## Quality factor from a stress–temperature loop

In thermoelastic damping, stress changes the temperature of a solid, heat flows, and the resulting thermal strain lags behind the stress. The quality factor $Q$ follows from one reading of the stress–temperature loop and one material constant, the relaxation strength

$$\Delta=\frac{E\alpha^2T}{C},$$

where $E$ is Young's modulus, $\alpha$ the linear expansion coefficient, $T$ the mean temperature and $C$ the heat capacity per volume.

The example is silicon at 300 K, modelled with Fourier conduction: three bending beams with insulated faces, and a bar vibrating lengthwise.

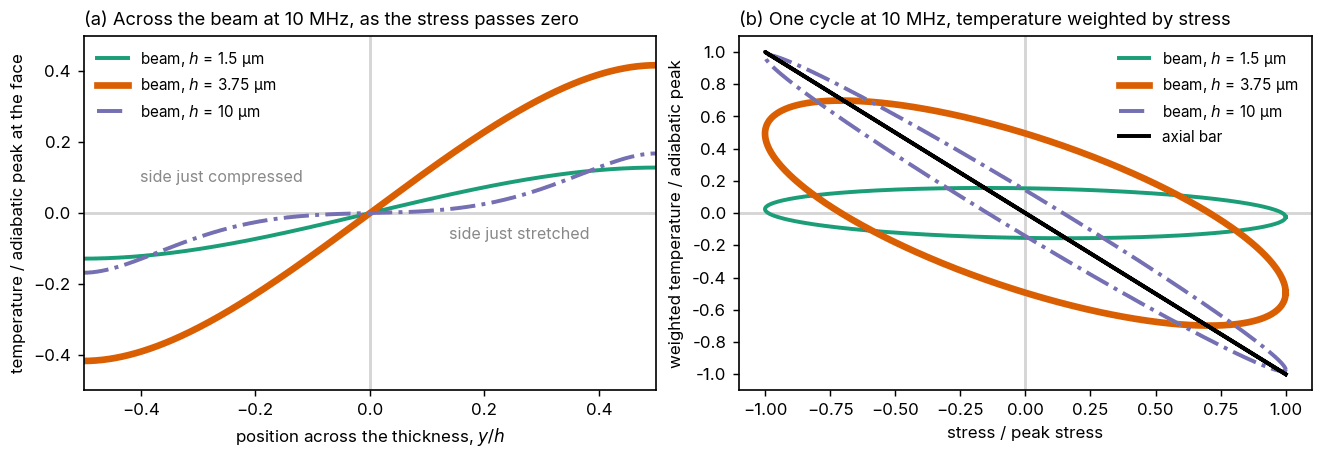

In panel (b), the temperature of a beam is averaged across the thickness with the bending stress as weight. It is scaled so that motion without heat flow gives $-1$ at peak tension. Let $w$ be the height at which a loop cuts the vertical line of zero stress. Since cross-sections stay plane, the strain left at that moment is $\Delta w$ times the peak elastic strain at every depth. With $\sigma_0^2$ the squared peak stress averaged over the volume, the mean work lost per cycle and volume is therefore $\pi\Delta w\sigma_0^2/E$. Dividing the mean peak stored energy, $\sigma_0^2/2E$, by this loss and multiplying by $2\pi$ gives

$$Q\simeq\frac{1}{\Delta w}.$$

For silicon $\Delta=2.07\times10^{-4}$, hence $Q\approx4800/w$. The dash-dotted loop has $w\approx0.14$ and $Q\approx3\times10^4$. The same reading on the orange loop gives the smallest $Q$ that bending can reach at this frequency in the model, since 3.75 µm is the thickness of greatest loss. The result should fall just below $10^4$.

The teal loop cuts the line at nearly the same height as the dash-dotted one, so the thinnest and thickest beams have similar $Q$. Their tilts separate the two cases. The thin beam stays close to isothermal, because heat crosses it quickly; the thick beam stays close to adiabatic.

Panel (a) shows the temperature left over as the stress passes zero. The side just stretched is warm: it cooled under tension, took in heat from the other side, and keeps the surplus when the stress has gone. In the 10 µm beam the curve is flat around the mid-plane. Heat does flow there, but the nearly linear temperature profile set up by bending carries an almost uniform flux, so as much leaves each layer as enters it. The surplus collects near the faces, where the insulation stops the flux.

For the axial bar, $w$ is lost within the width of the black line. It equals $Dk^2/\omega=7.75\times10^{-5}$, with $D$ the heat diffusivity, $k$ the wavenumber and $\omega$ the angular frequency, which gives $Q\approx6\times10^7$.

These estimates use the bulk conductivity, which is too high for beams a few micrometres thick, and include thermoelastic loss alone. Other losses lower the total $Q$, and in a real axial bar they are expected to dominate.